# Resolving power, emittance and illuminated magnet area

For a beam of initial half-width $x_0$ and half-angle $a_0$, a magnetic analyser with one bend of constant radius $\rho$ obeys, at a first-order image,

$$2x_0a_0R_p=\frac{A}{\rho}.$$

$R_p$ is the momentum resolving power. $A$ is the magnitude of the net area, inside the field, between the central ray and the ray that starts on axis at angle $a_0$. Parts of that area on opposite sides of the central ray count with opposite signs. At fixed kinetic energy and charge, the mass resolving power is $R_m=R_p/2$.

## Definitions and conventions

- Motion is in the midplane of a static magnetic field. Let $s$ be the distance along the central ray and $x$ the offset from it, positive away from the centre of the bend. A prime means $d/ds$.
- The central ray has momentum $p$ and curvature $h(s)$, with $h=1/\rho$ in the field and $h=0$ outside. Another ion of the same charge $q$ has momentum $p(1+\delta)$.
- The object plane is at $s=0$ and the image plane at $s=s_1$. Both are perpendicular to the central ray and lie outside the field.

To first order, a ray with initial offset $u$ and initial angle $a$ is

$$x(s)=C(s)\,u+S(s)\,a+D(s)\,\delta .$$

The initial values are $C=1,\ C'=0$; $S=0,\ S'=1$; $D=D'=0$. A first-order image means $S(s_1)=0$, so the arrival point does not depend on the initial angle.

The area is evaluated to first order in $a_0$:

$$A=\left|\int_{\text{field}}a_0S\,ds\right| .$$

**Resolving power.** The object fills $|u|\le x_0$, so its image has full width $2|C|x_0$, with $C$ taken at $s_1$. Two momenta $p$ and $p+\Delta p$ count as just resolved when their images touch. Their centres are then one full image width apart, $|D|\,\Delta p/p=2|C|x_0$, which gives

$$R_p=\frac{p}{\Delta p}=\frac{|D|}{2|C|x_0},\qquad 2x_0a_0R_p=a_0\left|\frac{D}{C}\right| .$$

Each derivation below has to show that the last expression equals $A/\rho$.

**Emittance.** The product $x_0a_0$ is the area of an upright phase-space ellipse divided by $\pi$. A filled phase-space rectangle has area $4x_0a_0$.

**Mass.** For non-relativistic ions, $p=\sqrt{2mE}$. At fixed $E$ this gives $dp/p=(dm/m)/2$, hence $R_m=m/\Delta m=R_p/2$.

## Derivation 1: the equation of motion

**Step 1: the linear equation.** To first order, the heading of a ray has turned towards the centre of the bend by $\int h\,ds-x'$, up to a constant. Its path element is $(1+hx)\,ds$. Its curvature is therefore

$$\frac{h-x''}{1+hx}\simeq h-x''-h^2x .$$

The magnetic force makes the curvature equal to $qB/[p(1+\delta)]$. Write the midplane field as $qB/p=h+g(s)\,x$, where $g$ describes any transverse gradient. Then

$$h-x''-h^2x=h+gx-h\delta ,$$

$$x''+kx=h\delta,\qquad k(s)=h^2+g .$$

Hence $C''+kC=0$, $S''+kS=0$ and $D''+kD=h$.

**Step 2: two identities.** Differentiate two combinations of these solutions:

$$(CS'-SC')'=CS''-SC''=0,$$

$$(SD'-S'D)'=SD''-S''D=S(h-kD)+kSD=hS .$$

With the initial values, integration gives

$$CS'-SC'=1,\qquad SD'-S'D=\int_0^{s}hS\,d\tilde s .$$

**Step 3: the image.** At $s_1$, $S=0$. The first identity becomes $S'=1/C$, which also shows that $C\neq0$. The second becomes

$$-\frac{D}{C}=\int_0^{s_1}hS\,ds=\frac1\rho\int_{\text{field}}S\,ds .$$

Multiplying by $a_0$ and taking magnitudes gives $a_0|D/C|=A/\rho$, and therefore $2x_0a_0R_p=A/\rho$.

## Derivation 2: action and path length

This route does not solve or use a differential equation for $x(s)$. It compares the lengths of rays.

**Step 1: the action.** Let $\mathbf G$ be the vector potential, in a gauge where its midplane component along $x$ is zero. For a ray from the object plane to the image plane, define

$$W=p(1+\delta)\,L+q\int\mathbf G\cdot d\mathbf l ,$$

where $L$ is the length of the ray. By Maupertuis' principle, $W$ is stationary for a true ray with fixed endpoints and fixed momentum magnitude. When the endpoints and $\delta$ change, what remains is

$$dW=pL\,d\delta+P_1\,dx_1-P_0\,du .$$

Here $x_1$ is the arrival offset, and $P_0$ and $P_1$ are the transverse momenta at the object and the image. In particular, $P_0=p(1+\delta)\sin a$.

**Step 2: first derivatives.** With $u$, $a$ and $\delta$ as independent variables,

$$\partial_aW=P_1\,\partial_ax_1,$$

$$\partial_\delta W=pL+P_1\,\partial_\delta x_1,$$

$$\partial_uW=P_1\,\partial_ux_1-P_0 .$$

**Step 3: equal mixed derivatives.** On the central ray $P_1=0$, and the derivatives of $P_1$ with respect to $u$, $a$ and $\delta$ are $pC'$, $pS'$ and $pD'$. Equating $\partial_\delta\partial_aW$ with $\partial_a\partial_\delta W$ gives

$$pD'S=p\,\partial_aL+pS'D\quad\Rightarrow\quad \partial_aL=SD'-S'D .$$

Equating $\partial_u\partial_aW$ with $\partial_a\partial_uW$ gives

$$pC'S=pS'C-p\quad\Rightarrow\quad CS'-SC'=1 .$$

At the image, $S=0$, so $S'=1/C$ and $\partial_aL=-D/C$.

**Step 4: geometry of the length.** The path element is

$$dl=\sqrt{(1+hx)^2+x'^2}\,ds .$$

To first order it exceeds $ds$ by $hx\,ds$. For the ray that starts on axis at $a_0$, the first-order change in length is therefore

$$a_0\,\partial_aL=\int_0^{s_1}h\,a_0S\,ds ,$$

whose magnitude is $A/\rho$. So $a_0|D/C|=A/\rho$ and $2x_0a_0R_p=A/\rho$. In this route $A/\rho$ has a direct meaning: it is the magnitude of the first-order path difference between the ray at $a_0$ and the central ray.

## Worked case: a B₁₈H₂₂⁺ beam

Take a model large-gap analyser: a uniform field with sharp edges perpendicular to the central ray, bending the beam through a quarter turn. The assumed bend radius is $\rho=$ 1 m, and the assumed distance from object to field is $l_1=$ 1.2 m. The beam has an assumed half-width $x_0=$ 6 mm and an assumed half-angle $a_0=$ 0.015 rad.

At bend angle $\theta$ inside the field, $S=l_1\cos\theta+\rho\sin\theta$. Hence

$$A=\rho a_0\int_0^{\pi/2}(l_1\cos\theta+\rho\sin\theta)\,d\theta=\rho a_0(l_1+\rho).$$

At a distance $l_2$ beyond the field, $S=\rho-l_1l_2/\rho$, so the image lies at $l_2=\rho^2/l_1$. There $C=-l_2/\rho$ and $D=\rho+l_2$. Their ratio has magnitude $l_1+\rho$, in agreement with $A/(\rho a_0)$, and

$$R_p=\frac{l_1+\rho}{2x_0}.$$

| Quantity | Value |
|---|---|
| Image distance $l_2$ | 0.833 m |
| Area $A$ | 330 cm² |
| $A/\rho$ | 33 mm |
| $R_p$ | 183 |
| $R_m$ | 91.7 |

Now take the singly charged ion in which every boron atom is ¹¹B. With atomic masses of 11.009 amu for ¹¹B and 1.008 amu for H, and one electron removed, its mass is 220 amu. At an assumed energy of 80 keV, the central ray needs a field of 0.604 T.

The just-resolved mass difference is $\Delta m=m/R_m=$ 2.40 amu. Replacing one ¹¹B by ¹⁰B, of mass 10.013 amu, lowers the ion mass by 0.996 amu. In this model, the images of ions that differ by one or two such replacements overlap, while three replacements separate them.

To resolve a single replacement with $x_0$ and $a_0$ unchanged, $A/\rho$ must grow by a factor of 2.41.

**The whole beam.** Here $S$ is positive throughout the field. The fan from $-a_0$ to $a_0$ leaving the axial object point therefore illuminates an area $A_{\text{ill}}$ that is twice $A$ to first order. The theorem then reads

$$4x_0a_0R_p=\frac{A_{\text{ill}}}{\rho}:$$

phase-space rectangle times resolving power equals illuminated area divided by bend radius.

The two edge rays are widest apart inside the field and meet again on the central ray at the image. They are drawn to first order from the axial object point, with $a_0=$ 0.015 rad, $\rho=$ 1 m and $l_1=$ 1.2 m. The region between them from field entrance to field exit is the illuminated area $A_{\text{ill}}$, and the central ray divides it into two equal parts of area $A$.

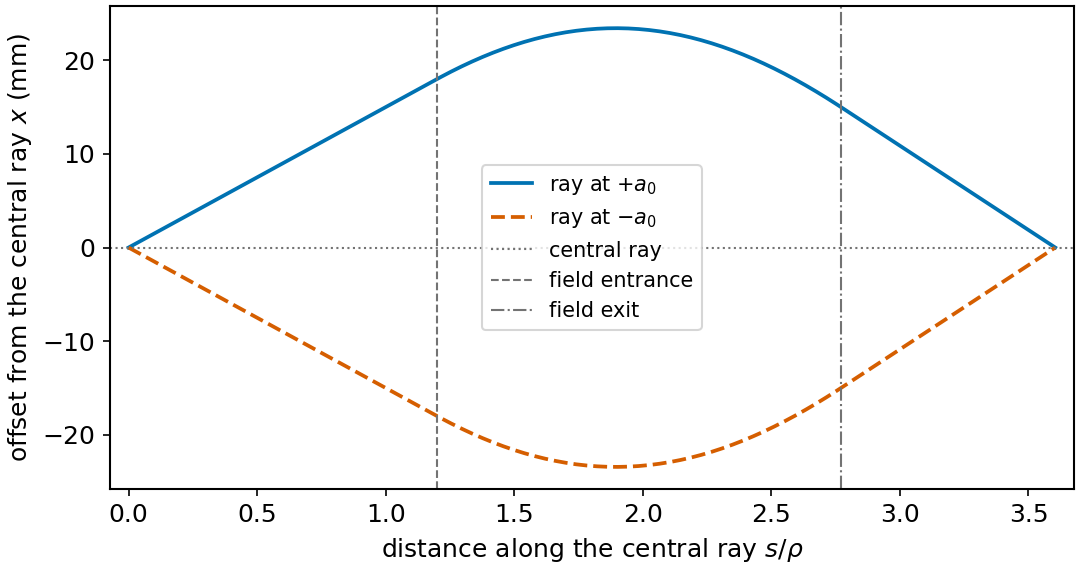

**Gradual field edges.** If the field of a large gap rises and falls gradually, $h$ varies along $s$. Both derivations hold up to the point where $h=1/\rho$ is taken out of the integral, and they give

$$2x_0a_0R_p=a_0\left|\int_0^{s_1}hS\,ds\right| .$$

## What each route assumes

**Both routes** assume a static magnetic field with midplane motion, ions of one charge, no force from the beam's own charge, and no collisions. They keep first order in $u$, $a$ and $\delta$, require $S(s_1)=0$, and use touching images as the criterion for resolution. The form with $A/\rho$ also needs a single constant radius inside the field.

**Derivation 1** assumes the magnetic force law and a midplane field that can be expanded to first order in $x$. The gradient $g(s)$ may be any function for which the linear equation has solutions. No action principle is needed.

**Derivation 2** assumes Maupertuis' principle and an action $W$ whose mixed second derivatives exist and are equal on the central ray. It needs neither the linear equation of motion nor the form of $k(s)$.